# Appendix A. Van der Waals scales and the height of the centrifugal barrier

## A.1 Premises and conventions

Two atoms that attract each other as $-C_6/r^6$ and have nonzero orbital angular momentum must pass a centrifugal barrier to reach small separations. The position and height of this barrier follow from three premises.

1. The atoms, of masses $m_1$ and $m_2$, move nonrelativistically in a single central potential $V(r)$, where $r$ is their separation. Their internal state does not change during the collision. Energies are measured from the threshold at which the atoms are at rest and infinitely far apart.

2. Outside an inner radius $r_0$ the potential is

$$V(r)=-\frac{C_6}{r^6},\qquad r\ge r_0, \tag{A1}$$

with a constant $C_6>0$. The form of the potential inside $r_0$ is left open.

3. The barrier of partial wave $l$ is the maximum, in the region $r>r_0$, of the effective potential in the radial Schrödinger equation. Its height is measured from threshold, and the centrifugal term carries the eigenvalue $\hbar^2 l(l+1)$ of the squared orbital angular momentum.

We write

$$\Lambda=l(l+1)$$

and call the waves with $l=0,1,2,3$ the s, p, d and f waves.

## A.2 The radial equation

In terms of the total momentum $\mathbf P$ and the relative momentum $\mathbf p$, the kinetic energy of the pair is $\mathbf P^2/[2(m_1+m_2)]+\mathbf p^2/(2\mu)$, with the reduced mass

$$\mu=\frac{m_1m_2}{m_1+m_2}.$$

By premise 1 the potential does not depend on the position of the centre of mass, whose motion therefore separates. The relative motion at collision energy $E=\hbar^2k^2/(2\mu)$, where $k$ is the wave number, obeys

$$-\frac{\hbar^2}{2\mu}\nabla^2\psi+V(r)\,\psi=E\,\psi. \tag{A2}$$

A central potential commutes with the orbital angular momentum, so the solutions can be taken in the form $\psi=r^{-1}u_l(r)\,Y_{lm}(\hat{\mathbf r})$, with $Y_{lm}$ a spherical harmonic. The radial part of the Laplacian acts on $u_l/r$ as

$$\frac{1}{r^2}\frac{d}{dr}\left(r^2\frac{d}{dr}\frac{u_l}{r}\right)=\frac1r\frac{d^2u_l}{dr^2},$$

and the angular part multiplies $Y_{lm}$ by $-\Lambda/r^2$. Inserting both into Eq. (A2) and using Eq. (A1) gives, for $r\ge r_0$,

$$-\frac{\hbar^2}{2\mu}\frac{d^2u_l}{dr^2}+V_l(r)\,u_l=E\,u_l,\qquad V_l(r)=\frac{\hbar^2\Lambda}{2\mu r^2}-\frac{C_6}{r^6}. \tag{A3}$$

This is a one-dimensional problem in the effective potential $V_l$.

For identical atoms, exchange symmetry selects the values of $l$. Exchanging the atoms sends $\mathbf r$ to $-\mathbf r$ and multiplies $Y_{lm}$ by $(-1)^l$. The total state is symmetric for bosons and antisymmetric for fermions. In a symmetric internal state, bosons therefore collide in even waves and fermions in odd waves; in an antisymmetric internal state the assignments are interchanged. The selection leaves the form of $V_l$ unchanged.

## A.3 The van der Waals length and energy

Multiplying Eq. (A3) by $2\mu/\hbar^2$ gives every term the dimension of $u_l$ divided by a squared length. The attractive term becomes $-(2\mu C_6/\hbar^2)\,u_l/r^6$, so $2\mu C_6/\hbar^2$ is the fourth power of a length,

$$\beta_6=\left(\frac{2\mu C_6}{\hbar^2}\right)^{1/4}.$$

At $r=\beta_6$ the magnitude of the potential, $C_6/\beta_6^6$, equals the kinetic energy $\hbar^2/(2\mu\beta_6^2)$ that belongs to the wave number $1/\beta_6$. By convention we take half of this length as the van der Waals length, and define the van der Waals energy from it:

$$R_{\rm vdW}=\frac12\left(\frac{2\mu C_6}{\hbar^2}\right)^{1/4},\qquad E_{\rm vdW}=\frac{\hbar^2}{2\mu R_{\rm vdW}^2}. \tag{A4}$$

Substituting $R_{\rm vdW}^2=\sqrt{2\mu C_6}/(4\hbar)$ into the second definition gives

$$E_{\rm vdW}=\frac{\sqrt2\,\hbar^3}{\mu^{3/2}\,C_6^{1/2}}. \tag{A5}$$

The length thus grows as $(\mu C_6)^{1/4}$, and the energy falls as $\mu^{-3/2}C_6^{-1/2}$.

Both coefficients in Eq. (A3) can be expressed through these scales. The second definition in Eq. (A4) gives $\hbar^2/(2\mu)=E_{\rm vdW}R_{\rm vdW}^2$. The fourth power of the first gives $2\mu C_6/\hbar^2=16R_{\rm vdW}^4$. Multiplying these two relations yields

$$C_6=16\,E_{\rm vdW}R_{\rm vdW}^6. \tag{A6}$$

We now set $x=r/R_{\rm vdW}$ and $\varepsilon=E/E_{\rm vdW}=(kR_{\rm vdW})^2$, and divide Eq. (A3) by $E_{\rm vdW}$:

$$-\frac{d^2u_l}{dx^2}+v_l(x)\,u_l=\varepsilon\,u_l,\qquad v_l(x)=\frac{V_l}{E_{\rm vdW}}=\frac{\Lambda}{x^2}-\frac{16}{x^6}. \tag{A7}$$

Neither $\mu$ nor $C_6$ appears in the reduced potential $v_l$. The position of its maximum in units of $R_{\rm vdW}$, and the height in units of $E_{\rm vdW}$, are therefore fixed by $l$. The potential inside $r_0$ enters the solution $u_l$ through a boundary condition at $r_0$ and does not affect $v_l$ outside that radius.

## A.4 Position and height of the barrier

The derivative of the reduced potential is

$$v_l'(x)=-\frac{2\Lambda}{x^3}+\frac{96}{x^7}=\frac{2}{x^7}\left(48-\Lambda x^4\right). \tag{A8}$$

For the s wave, $\Lambda=0$ and the derivative is positive at every $x>0$. The potential rises monotonically to zero from below, and there is no barrier.

For $l\ge1$ the factor $48-\Lambda x^4$ decreases monotonically with $x$ and changes sign once, from positive to negative. Hence $v_l$ has a single stationary point on $x>0$, and this point is its global maximum. It lies at

$$x_l^4=\frac{48}{\Lambda}. \tag{A9}$$

Since $48=2^4\cdot3$, the barrier radius $r_l=x_lR_{\rm vdW}$ is

$$\boxed{\,r_l=2R_{\rm vdW}\left[\frac{3}{l(l+1)}\right]^{1/4}.} \tag{A10}$$

To obtain the height, we take the factor $1/x^2$ out of $v_l$ and use Eq. (A9) in the form $16/x_l^4=\Lambda/3$:

$$v_l(x_l)=\frac{1}{x_l^2}\left(\Lambda-\frac{16}{x_l^4}\right)=\frac{2\Lambda}{3x_l^2}. \tag{A11}$$

At the maximum the attraction thus cancels one third of the centrifugal energy. The square root of Eq. (A9) gives $1/x_l^2=\sqrt\Lambda/(4\sqrt3)$, so that $v_l(x_l)=\Lambda^{3/2}/(6\sqrt3)$. The barrier height $E_l=V_l(r_l)$ is

$$\boxed{\,E_l=\frac{[l(l+1)]^{3/2}}{6\sqrt3}\,E_{\rm vdW}.} \tag{A12}$$

For the three lowest barriers, Eqs. (A10) and (A12) give the following values.

| Wave | $\Lambda$ | $r_l/R_{\rm vdW}$ | $E_l/E_{\rm vdW}$ |
|---|---|---|---|
| p | 2 | $24^{1/4}$ ≈ 2.21 | $\sqrt6/9$ ≈ 0.272 |
| d | 6 | $8^{1/4}$ ≈ 1.68 | $\sqrt2$ ≈ 1.41 |
| f | 12 | $\sqrt2$ ≈ 1.41 | $4$ |

Eliminating the scales with Eqs. (A4) and (A5) gives forms that do not depend on the conventional factor $1/2$ in $R_{\rm vdW}$:

$$r_l=\left(\frac{6\mu C_6}{\hbar^2\Lambda}\right)^{1/4},\qquad E_l=\frac{\hbar^3\Lambda^{3/2}}{3\sqrt6\,\mu^{3/2}\,C_6^{1/2}}. \tag{A13}$$

A larger $C_6$ or a larger reduced mass moves the barrier outward and lowers it. A larger $l$ moves it inward and raises it.

Premises 2 and 3 require the maximum to lie in the region where Eq. (A1) holds, that is, $r_l>r_0$. By Eq. (A9), the results therefore apply to the partial waves with

$$0<l(l+1)<48\left(\frac{R_{\rm vdW}}{r_0}\right)^4. \tag{A14}$$

## A.5 Shape of the barrier and turning points

According to Eq. (A11), the centrifugal term at $r_l$ equals $3E_l/2$ and the attractive term equals $-E_l/2$. These terms vary as $r^{-2}$ and $r^{-6}$, so

$$\frac{V_l(r)}{E_l}=\frac32\left(\frac{r_l}{r}\right)^2-\frac12\left(\frac{r_l}{r}\right)^6. \tag{A15}$$

When scaled by its own radius and height, each barrier has this same shape. The expression vanishes at $r=3^{-1/4}r_l$ and is positive at all larger separations.

Consider a collision energy $E>0$ and a wave that satisfies Eq. (A14). Solving $E>E_l$ for $\Lambda$ with Eq. (A12) shows that the energy lies above the barrier when

$$\Lambda<\Lambda_c=\left(6\sqrt3\,\varepsilon\right)^{2/3}=\left(108\,\varepsilon^2\right)^{1/3}. \tag{A16}$$

Such a wave has no classical turning point outside $r_0$.

For $0<E<E_l$, the turning points solve $V_l(r)=E$. With $z=(r_l/r)^2$, Eq. (A15) turns this condition into the cubic equation

$$\frac{3z-z^3}{2}=\frac{E}{E_l}.$$

The potential is positive for $0<z<\sqrt3$, an interval covered once by $z=2\sin\theta$ with $0<\theta<\pi/3$. The left side then becomes $3\sin\theta-4\sin^3\theta=\sin3\theta$. The equation $\sin3\theta=E/E_l$ has two solutions in the interval, $\theta_0$ and $\pi/3-\theta_0$, where $\theta_0=\tfrac13\arcsin(E/E_l)$. The outer and inner turning points are therefore

$$r_+=\frac{r_l}{\sqrt{2\sin\theta_0}},\qquad r_-=\frac{r_l}{\sqrt{2\sin(\pi/3-\theta_0)}}, \tag{A17}$$

provided that $r_->r_0$. The region between them is classically forbidden. As $E$ rises to $E_l$, the angle $\theta_0$ tends to $\pi/6$ and both turning points merge at $r_l$.

## A.6 Numerical illustration: a model of two caesium-133 atoms

Take two $^{133}\mathrm{Cs}$ atoms, each of mass 132.905 amu, so that $\mu$ is 66.453 amu. For the interaction we assume a model potential of the form (A1), with an assumed coefficient $C_6$ = 6890 $E_{\rm h}a_0^6$ and an assumed inner radius $r_0$ = 30 $a_0$. Here $E_{\rm h}$ is the hartree and $a_0$ the Bohr radius. The results below belong to this model. Energies are quoted as temperatures by dividing by the Boltzmann constant $k_{\rm B}$, or as frequencies by dividing by the Planck constant $h$.

Equation (A4) gives a van der Waals length of 101 $a_0$, or 5.35 nm. The van der Waals energy corresponds to 128 μK, or 2.66 MHz. Equations (A10) and (A12) then give the barriers.

| Wave | $r_l/a_0$ | $r_l$ (nm) | $E_l/k_{\rm B}$ (μK) | $E_l/h$ (MHz) |
|---|---|---|---|---|
| p | 224 | 11.8 | 34.7 | 0.724 |
| d | 170 | 8.99 | 180 | 3.76 |
| f | 143 | 7.56 | 510 | 10.6 |

All three radii exceed $r_0$, so condition (A14) is met.

A neutral $^{133}\mathrm{Cs}$ atom contains an even number of fermions (133 nucleons and 55 electrons) and is a boson. By Section A.2, two such atoms in the same internal state collide in even waves, and their lowest barrier is that of the d wave. The p and f rows apply to a pair in an antisymmetric internal state.

At a collision energy of $E/k_{\rm B}$ = 100 μK, the reduced energy is $\varepsilon$ = 0.784, and Eq. (A16) gives $\Lambda_c$ = 4.05. This value lies between 2 and 6, so the energy is above the p-wave barrier and below the d-wave barrier. For the d wave, $E/E_2$ = 0.554, and Eq. (A17) places the classically forbidden region between $r_-$ = 139 $a_0$ and $r_+$ = 273 $a_0$, on either side of the maximum at 170 $a_0$.

The effective potential $V_l/k_{\rm B}$ of Eq. (A3) is plotted against the separation for the four lowest waves of the caesium model, with $C_6$ = 6890 $E_{\rm h}a_0^6$. The s wave has no barrier, and from the p to the f wave the maximum moves inward and rises from 34.7 μK to 510 μK. The horizontal line at the collision energy of 100 μK passes above the p-wave barrier and cuts the d-wave curve at the turning points $r_-$ and $r_+$.

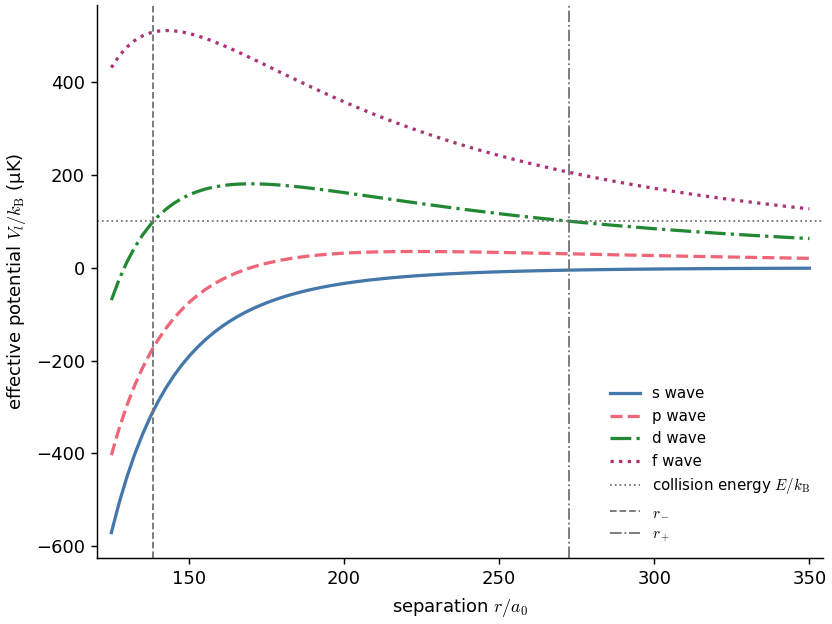

